# Topping model for K on Ni(111): at what coverage is the work function lowest?

**Question**

I am treating potassium on Ni(111) as a layer of dipoles that depolarise one another (the Topping model), and I want the coverage at which the work function is lowest. I looked for the largest dipole moment per adatom and got zero coverage, which must be wrong. Which step fails, and by how much?

**Answer**

The work function follows the dipole moment per unit area, whereas you maximised the moment per adatom. The two peak at different densities.

## Model and conventions

The adatoms form one infinite, flat triangular lattice whose spacing $d$ adjusts continuously to the areal density $N=2/(\sqrt3\,d^2)$. Each adatom, together with its screening charge in the metal, counts as one point dipole $p$ normal to the surface, positive when it points into the vacuum. The equations are in SI units, with $e>0$.

Each dipole responds linearly to the normal field $E$ of all the others:

$$p=p_0+4\pi\varepsilon_0\alpha E .$$

The isolated moment $p_0>0$ and the polarisability volume $\alpha>0$ are taken to be independent of $N$.

At a distance $r$ in the plane of the layer, a dipole produces the field $-p/(4\pi\varepsilon_0r^3)$. The other dipoles sit at $r^2=d^2(i^2+ij+j^2)$ with integers $i,j$, so

$$E=-\frac{Sp}{4\pi\varepsilon_0d^3}=-\frac{c\,pN^{3/2}}{4\pi\varepsilon_0},\qquad S=\sum_{(i,j)\ne(0,0)}(i^2+ij+j^2)^{-3/2}.$$

The sum gives $S$ = 11.03 and $c=(\sqrt3/2)^{3/2}S$ = 8.89. Solving for $p$,

$$p(N)=\frac{p_0}{1+x},\qquad x=c\alpha N^{3/2}. \tag{1}$$

The dipole sheet raises the electrostatic potential on the vacuum side by $Np/\varepsilon_0$ relative to the metal. This lowers the energy of an electron outside, and the work function changes from its clean-surface value by

$$\Delta\phi(N)=-\frac{e}{\varepsilon_0}\,N\,p(N). \tag{2}$$

## The wrong attempt

**The following argument is wrong, and so is its conclusion.**

1. By (2), the lowering of the work function is proportional to $p$.
2. The work function is therefore lowest where $p$ is largest, so we set $dp/dN=0$.
3. From (1), $dp/dN=-\tfrac32\,p_0c\alpha N^{1/2}/(1+x)^2$. This vanishes at $N=0$ and is negative for $N>0$.
4. The minimum of the work function thus lies at $N=0$, where $p=p_0$. **(Wrong.)**

## The symptom

Putting $N=0$ into (2) gives $\Delta\phi=0$, the clean surface. But $p>0$ at every density, so $\Delta\phi<0$ for every $N>0$. The supposed minimum is the *highest* work function the model allows.

The slope gives the error away too. At an endpoint minimum at $N=0$ the work function could not fall as adatoms are added, yet

$$\left.\frac{d\,\Delta\phi}{dN}\right|_{N=0}=-\frac{ep_0}{\varepsilon_0}<0 .$$

## The faulty line

Line 2 is the faulty one. The proportionality in line 1 holds at fixed $N$, and $N$ is the very quantity being varied. The product rule gives

$$\frac{d(Np)}{dN}=p+N\frac{dp}{dN}.$$

The first term is the moment that an added adatom brings. The second is the moment that the adatoms already present lose through the stronger depolarising field. Line 2 drops the first term, and at the true minimum the two cancel.

## The mended derivation

Since $N\,dx/dN=\tfrac32x$, differentiating (2) with (1) inserted gives

$$\frac{d\,\Delta\phi}{dN}=-\frac{ep_0}{\varepsilon_0}\left[\frac1{1+x}-\frac{3x}{2(1+x)^2}\right]=-\frac{ep_0}{\varepsilon_0}\,\frac{1-x/2}{(1+x)^2}.$$

The slope is negative for $x<2$ and positive for $x>2$. Because $x$ increases monotonically with $N$, the global minimum lies at $x=2$:

$$\boxed{N^*=\left(\frac{2}{c\alpha}\right)^{2/3},\qquad p(N^*)=\frac{p_0}{3},\qquad \Delta\phi^*=-\frac{ep_0N^*}{3\varepsilon_0}}$$

At the minimum, depolarisation has cut each dipole to one third of its isolated value. The position $N^*$ is independent of $p_0$, which multiplies the whole curve. These results hold provided the layer remains a single plane lattice of point dipoles, with constant $p_0$ and $\alpha$, up to and beyond $N^*$.

With $u=N/N^*$, the full curves become

$$p=\frac{p_0}{1+2u^{3/2}},\qquad \Delta\phi=\Delta\phi^*\,\frac{3u}{1+2u^{3/2}}.$$

## Size of the error for K on Ni(111)

Represent the system by three assumed parameters: $p_0$ = 7 D (debye), $\alpha$ = 30 Å³, and a triangular substrate layer with nearest-neighbour spacing $b$ = 2.5 Å. The numbers below belong to this model and are not measured properties of K on Ni(111).

Define the coverage as $\theta=N/N_s$, where the substrate has $N_s=2/(\sqrt3\,b^2)$ = 18.5 atoms per nm². The minimum then falls at $N^*$ = 3.83 nm⁻², with the adatoms 5.49 Å apart.

| $N/N^*$ | $\theta$ | $p$ (D) | $\Delta\phi$ (eV) |
|---|---|---|---|
| 0 (wrong answer) | 0 | 7.00 | 0 |
| 1/4 | 0.052 | 5.60 | -2.02 |
| 1/2 | 0.104 | 4.10 | -2.96 |
| 1 (minimum) | 0.207 | 2.33 | -3.37 |
| 3/2 | 0.311 | 1.50 | -3.24 |

The dipole shrinks all the way down the table, while the work function keeps falling until $\theta$ = 0.207. The wrong attempt misses the position of the minimum by that entire coverage, and it misses the entire lowering of 3.37 eV.

Correcting the density while keeping the attempt's $p=p_0$ would give a shift of -10.1 eV, three times the model's true extreme value. The density and the dipole must both be evaluated at $x=2$.

The plot below shows the moment per adatom, $p/p_0$, and the normalised lowering of the work function, $\Delta\phi/\Delta\phi^*$, against coverage for $\alpha$ = 30 Å³ and $b$ = 2.5 Å; neither curve depends on $p_0$. The moment is largest at $\theta=0$, where the lowering vanishes. The lowering follows $Np$ and peaks at $\theta$ = 0.207, where $p$ has fallen to $p_0/3$.

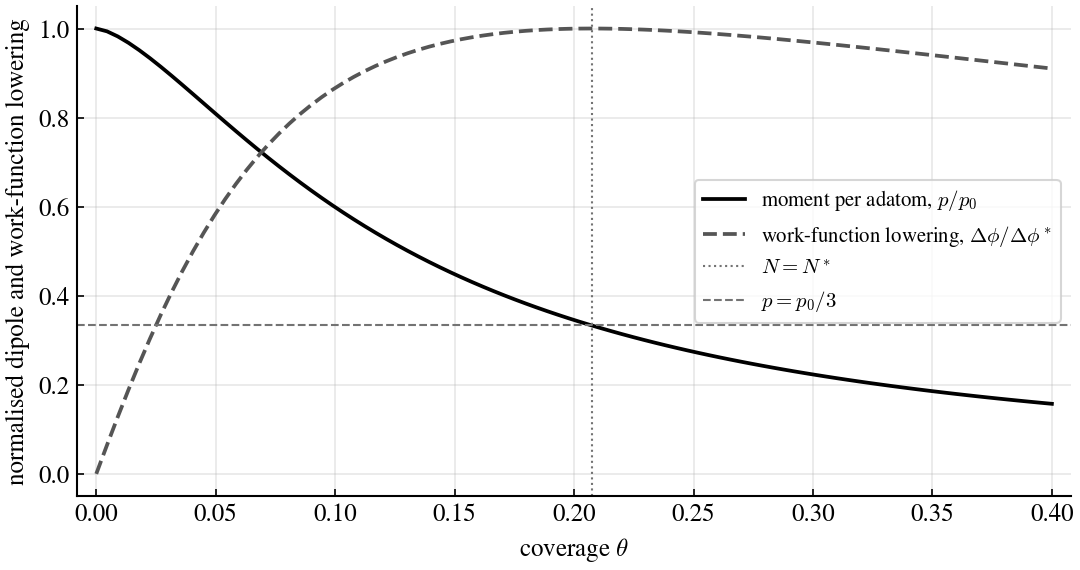

